Dear colleague,

A read pulse in the disturbing polarity lowers the barrier that holds a stored bit, and the law of that lowering depends on the symmetry of the free layer. For an axially symmetric layer the barrier falls as $(1-I/I_{c0})^2$. For an in-plane layer with a strong easy plane it falls linearly in the current. Both laws follow below from one equation, and I finish with your cell at $\Delta=$ 60.

## 1. Premises and conventions

The free layer is a macrospin with unit vector $\mathbf m$, magnetic moment $\mu$ and energy

$$E=E_b\,(1-m_z^2+d\,m_y^2),\qquad E_b=\tfrac12\mu B_k,\qquad d\ge 0 .$$

The easy axis is $\hat{\mathbf z}$. For $d=0$ the layer is axially symmetric, as in a perpendicular cell. For an in-plane cell $\hat{\mathbf z}$ lies in the film and $\hat{\mathbf y}$ is the film normal. The field belonging to this energy is $\mathbf B=-\mu^{-1}\partial E/\partial\mathbf m=B_k(m_z\hat{\mathbf z}-d\,m_y\hat{\mathbf y})$.

The bit starts near $m_z=+1$, and positive current $I$ pushes it towards $m_z=-1$. With $\gamma>0$ and Gilbert damping $\alpha$,

$$\dot{\mathbf m}=\mathbf T+\alpha\,\mathbf m\times\dot{\mathbf m},\qquad \mathbf T=-\gamma\,\mathbf m\times\mathbf B+s\,\mathbf m\times(\mathbf m\times\hat{\mathbf z}).$$

The second term of $\mathbf T$ is the damping-like torque. I take an angle-independent efficiency $\eta$ and no field-like torque in $\mathbf T$. The spin current then delivers angular momentum at the rate $\hbar\eta I/2e$. Since the layer's angular momentum has magnitude $\mu/\gamma$,

$$s=\frac{\gamma}{\mu}\,\frac{\hbar\eta I}{2e}.$$

Thermal agitation is isotropic rotational diffusion on the sphere, with a coefficient $D$ that the current does not change. The temperature $T$ is constant, and $\Delta=E_b/k_BT$.

**Explicit form.** Apply $\mathbf m\times$ to the equation of motion. Because $\dot{\mathbf m}\perp\mathbf m$, we have $\mathbf m\times(\mathbf m\times\dot{\mathbf m})=-\dot{\mathbf m}$, and therefore

$$(1+\alpha^2)\,\dot{\mathbf m}=\mathbf T+\alpha\,\mathbf m\times\mathbf T .$$

**Diffusion coefficient.** At $s=0$ the damping part of the velocity is $-\dfrac{\alpha\gamma}{\mu(1+\alpha^2)}\nabla E$, where $\nabla$ is the gradient on the sphere. The precession part is divergence-free and runs along contours of $E$, so it leaves any function of $E$ unchanged. The Boltzmann density $e^{-E/k_BT}$ is stationary when the damping flux cancels the diffusion flux $-D\nabla P$. This requires

$$D=\frac{\alpha\gamma k_BT}{\mu(1+\alpha^2)} .$$

## 2. Axial symmetry: the torque becomes a potential

Set $d=0$ and write $z=m_z$. Then $\mathbf B=B_kz\,\hat{\mathbf z}$, and

$$\mathbf m\times\mathbf T=-\gamma B_kz\,\mathbf m\times(\mathbf m\times\hat{\mathbf z})-s\,\mathbf m\times\hat{\mathbf z}.$$

The vector $\mathbf m\times\hat{\mathbf z}$ has no $z$ component, while that of $\mathbf m\times(\mathbf m\times\hat{\mathbf z})$ is $z^2-1$. Collecting terms,

$$\dot z=w\,(z-i)(1-z^2),\qquad w=\frac{\alpha\gamma B_k}{1+\alpha^2},\qquad i=\frac{s}{\alpha\gamma B_k}.$$

Near $z=1$ put $\delta=1-z$. To first order $\dot\delta=-2w(1-i)\delta$, so the stored state loses stability at $i=1$. This defines the critical current. Inserting $s$ and $\mu B_k=2E_b$,

$$i=\frac{I}{I_{c0}},\qquad I_{c0}=\frac{4e\,\alpha E_b}{\hbar\,\eta}.$$

From here on $0\le i<1$.

Equal steps in $z$ cover equal areas of the sphere, and the axial part of the Laplacian is $\partial_z(1-z^2)\partial_z$. The density $P(z,t)$ therefore obeys

$$\partial_tP=-\partial_zJ,\qquad J=(1-z^2)\big[w(z-i)P-D\,\partial_zP\big],\qquad D=\frac{w}{2\Delta}.$$

The last equality follows from Section 1 with $\mu B_k=2\Delta k_BT$. The bracket can be written as

$$w(z-i)P-D\,\partial_zP=-D\,(\partial_zP+\phi'P),\qquad \phi(z)=-\Delta(z-i)^2 .$$

The torque has thus entered as a potential. Up to a constant, $k_BT\phi$ is the energy $-E_bz^2$ plus a term $2iE_bz$ that is linear in the current. Its maximum lies at $z=i$, and the barrier seen from $z=1$ is

$$\phi(i)-\phi(1)=\Delta(1-i)^2 .$$

One factor $(1-i)$ comes from the reduced slope at the stored state and the other from the shorter distance to the top, since $\phi(i)-\phi(1)=\tfrac12\,|\phi'(1)|\,(1-i)$.

## 3. The rate, with its prefactor

I count the bit as disturbed when it first reaches a point $z=a$ beyond the top, where the drift points to the reversed state. A convenient choice is $a=(3i-1)/2$, which lies below $i$ by half the distance from $i$ to 1.

The mean time $\tau(z)$ to reach $a$ from $z$ satisfies the backward equation

$$w(z-i)(1-z^2)\,\tau'+D\big[(1-z^2)\tau'\big]'=-1,\qquad \tau(a)=0 .$$

The left side equals $D\,e^{\phi}\big[(1-z^2)e^{-\phi}\tau'\big]'$. Integrate from $z$ to 1, where $(1-z^2)\tau'$ vanishes because $\tau'$ is finite there, and then integrate from $a$ to 1:

$$\tau(1)=\frac1D\int_a^1\!dy\,\frac{e^{-\Delta(y-i)^2}}{1-y^2}\int_y^1\!dx\,e^{\Delta(x-i)^2}.$$

Now let the barrier be high, $\Delta(1-i)^2\gg1$.

- **Inner integral.** For $y$ near $i$ it is dominated by $x=1$. There $(x-i)^2\simeq(1-i)^2-2(1-i)(1-x)$, which gives $e^{\Delta(1-i)^2}/[2\Delta(1-i)]$. The choice of $a$ keeps the lower end $x=y$ from competing, because $i-y\le(1-i)/2$.
- **Outer integral.** The Gaussian is centred at $y=i$ and contributes $\sqrt{\pi/\Delta}\,/(1-i^2)$.

Multiplying these factors by $1/D=2\Delta/w$ and inverting, the rate $\Gamma=1/\tau(1)$ is

$$\boxed{\;\Gamma=f\,e^{-\Delta(1-I/I_{c0})^2},\qquad f=w\sqrt{\frac{\Delta}{\pi}}\,(1-i)(1-i^2)\;}$$

The prefactor $f$ itself depends on the current, so a fit with constant $f$ assigns part of that dependence to the barrier.

There is also a consequence for extrapolation. Suppose you measure the local slope of the barrier against $i$ and continue it as a straight line to zero current. The line meets the axis at

$$\Delta(1-i)^2+2\Delta(1-i)\,i=\Delta(1-i^2),$$

which lies below $\Delta$ for every $i>0$. For an axially symmetric cell, linear extrapolation therefore underestimates the stability.

## 4. In-plane layers: averaging over an orbit

For $d>0$ the torque no longer reduces to a potential in $z$. I now add the premise of weak damping: at fixed $d$ the energy changes little during one precession orbit, and terms of second order in $\alpha$ are dropped, with $s$ counted as first order. The density within the well is then a function $\rho(E)$, even along each orbit.

**Flux through an orbit.** Precession runs along the orbit and carries nothing across it. Its speed is $\gamma|\mathbf m\times\mathbf B|=\gamma|\nabla E|/\mu$, so a line element satisfies $dl/|\nabla E|=(\gamma/\mu)\,dt$. The outward flux is therefore

$$J(E)=\frac{\gamma}{\mu}\Big[(W_s-W_d)\,\rho-k_BT\,W_d\,\frac{d\rho}{dE}\Big].$$

Here $W_s$ is the energy supplied by the torque in one orbit and $W_d$ is the energy lost to damping:

$$W_s=\mu s\oint(\mathbf m\times\mathbf B)\cdot(\mathbf m\times\hat{\mathbf z})\,dt,\qquad W_d=\alpha\gamma\mu\oint|\mathbf m\times\mathbf B|^2dt .$$

The diffusion term took this form because $D\oint|\nabla E|^2dt=D\mu^2\oint|\mathbf m\times\mathbf B|^2dt=k_BT\,W_d$.

**Effective potential.** Define $\varphi$ by $d\varphi/dE=(1-W_s/W_d)/k_BT$ and $\varphi(0)=0$. Then $J=-(\gamma k_BT/\mu)\,W_d\,e^{-\varphi}\,d(\rho e^{\varphi})/dE$. For a steady flux from a reservoir at a small energy $E_0$ to an absorbing edge at the saddle energy $E_b$,

$$J=\frac{\gamma k_BT}{\mu}\;\frac{\rho(E_0)\,e^{\varphi(E_0)}}{\int_{E_0}^{E_b}e^{\varphi}\,W_d^{-1}\,dE}.$$

The largest value of $\varphi$ thus sets the exponent of the rate.

**The two energies.** Let $\epsilon=E/E_b$. Direct multiplication with $|\mathbf m|=1$ gives

$$(\mathbf m\times\mathbf B)\cdot(\mathbf m\times\hat{\mathbf z})=B_k\,\epsilon\,m_z,\qquad |\mathbf m\times\mathbf B|^2=B_k^2\big[\epsilon(1-\epsilon)+d(1+d)m_y^2\big].$$

The orbit with $0<\epsilon<1$ around $+\hat{\mathbf z}$ is

$$m_x=\sqrt\epsilon\cos\psi,\quad m_y=\sqrt{\tfrac{\epsilon}{1+d}}\,\sin\psi,\quad m_z=\sqrt{1-\epsilon+\tfrac{d}{1+d}\,\epsilon\sin^2\psi}.$$

Precession gives $\dot m_y=\gamma B_km_xm_z$, hence $\dot\psi=\gamma B_k\sqrt{1+d}\;m_z$. In $W_s$ the factor $m_z$ cancels, and the ratio becomes

$$\frac{W_s}{W_d}=\frac{s}{\alpha\gamma B_k}\;\frac{2\pi}{G(\epsilon)},\qquad G(\epsilon)=\int_0^{2\pi}\frac{1-\epsilon+d\sin^2\psi}{\sqrt{1-\epsilon+\frac{d}{1+d}\,\epsilon\sin^2\psi}}\,d\psi .$$

At the bottom of the well $G(0)=2\pi(1+d/2)$. Supply balances loss there at the critical current $I_c=I_{c0}(1+d/2)$. With $i=I/I_c$ and $g(\epsilon)=G(\epsilon)/G(0)$,

$$\frac{W_s}{W_d}=\frac{i}{g(\epsilon)} .$$

**Check against Section 2.** For $d=0$ we have $g=\sqrt{1-\epsilon}$, and $\varphi$ peaks at $\epsilon=1-i^2$. Its height is $\Delta\int_0^{1-i^2}(1-i/\sqrt{1-\epsilon})\,d\epsilon=\Delta(1-i)^2$, as before.

**Strong easy plane.** Take $d\to\infty$ after the weak-damping limit:

$$g(\epsilon)=\frac4\pi\int_0^{\pi/2}\frac{\sin^2\psi}{\sqrt{1-\epsilon\cos^2\psi}}\,d\psi .$$

The integrand grows with $\epsilon$, so $g$ rises from 1 at $\epsilon=0$ to $4/\pi$ at $\epsilon=1$. For $i<1$ damping therefore exceeds supply on every orbit of the well, and the top of $\varphi$ stays at the saddle, $\epsilon=1$. The barrier is

$$\boxed{\;\varphi(E_b)=\Delta\Big(1-b\,\frac{I}{I_c}\Big),\qquad b=\int_0^1\frac{d\epsilon}{g(\epsilon)}\;}$$

with $b=$ 0.918. The bounds on $g$ place $b$ between $\pi/4$ and 1. The barrier is linear in the current and lies above $\Delta(1-I/I_c)$ by $\Delta(1-b)I/I_c$.

The two symmetries differ because of where the top sits. In the axial case the current moves it towards the stored state. In the strong easy-plane case it stays at the saddle while the slope below it is reduced.

## 5. Your cell under a read pulse

Take a model perpendicular cell of the CoFeB/MgO kind with $\Delta=$ 60 at 300 K. It is read with 8.0 µA for 20 ns, in the polarity that disturbs the bit. The assumed parameters are $\alpha=$ 0.01, $\eta=$ 0.6, $B_k=$ 0.3 T and $\gamma=2\mu_B/\hbar$. The results below belong to this model.

| Quantity | Value |
|---|---|
| Energy barrier $E_b$ | 1.55 eV |
| Critical current $I_{c0}$ | 25.2 µA |
| Current ratio $i$ | 0.318 |
| Barrier under read, $\Delta(1-i)^2$ | 27.9 |
| Prefactor $f$ | 1.41 × 10⁹ s⁻¹ |
| Disturb rate $\Gamma$ | 0.00106 s⁻¹ |
| Rate at zero current | 2.02 × 10⁻¹⁷ s⁻¹ |

Evaluating the double integral of Section 3 numerically gives a mean time 1.03 times that of the boxed formula.

The relaxation time in the well, $1/[2w(1-i)]$, is 1.39 ns, less than a tenth of the pulse. I therefore treat disturbance during the pulse as a Poisson process with constant rate $\Gamma$. The probability per read is $1-e^{-\Gamma t_r}\le\Gamma t_r$, where $t_r$ is the pulse length, and $\Gamma t_r=$ 2.11 × 10⁻¹¹. That corresponds to one expected disturbance in 4.73 × 10¹⁰ reads.

If you drew a straight line from the local slope of the barrier at this current, you would infer a stability factor of 53.9 instead of 60. An in-plane cell in the strong easy-plane limit, with the same $\Delta$ and the same ratio to its own critical current, would keep a barrier of 42.5 under read, against 27.9 for the perpendicular one.

The plot below shows both barriers at $\Delta=$ 60 against the current, each relative to its own critical current, with your read pulse marked at $i=$ 0.318. The perpendicular barrier falls steeply at first and flattens towards zero at $i=1$. The in-plane barrier falls along a straight line, stays above it at every nonzero current, and still approaches 4.9 at the critical current.

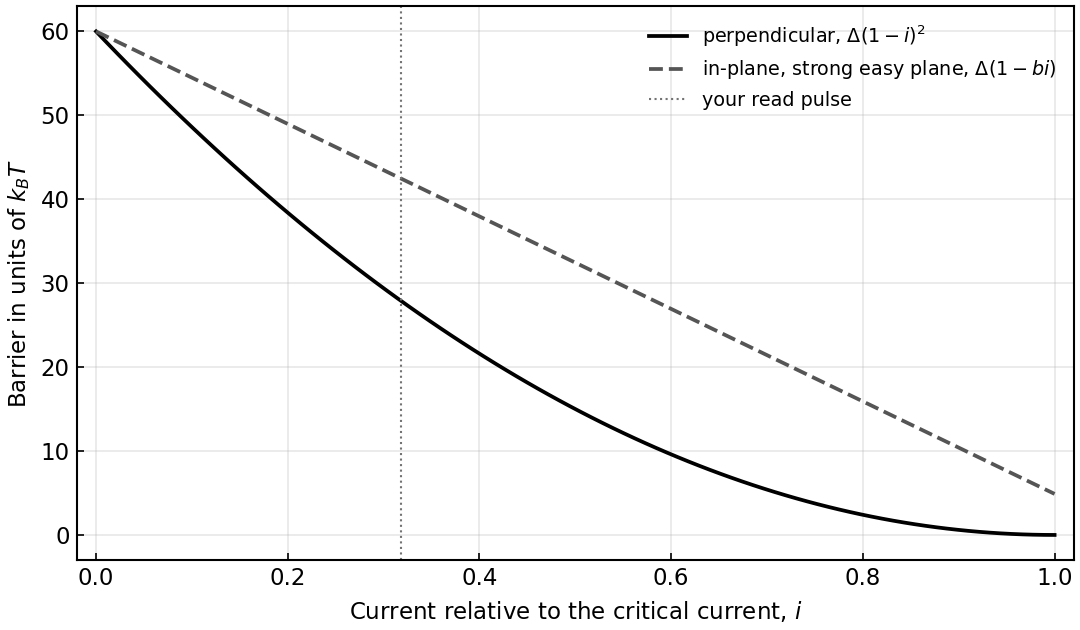

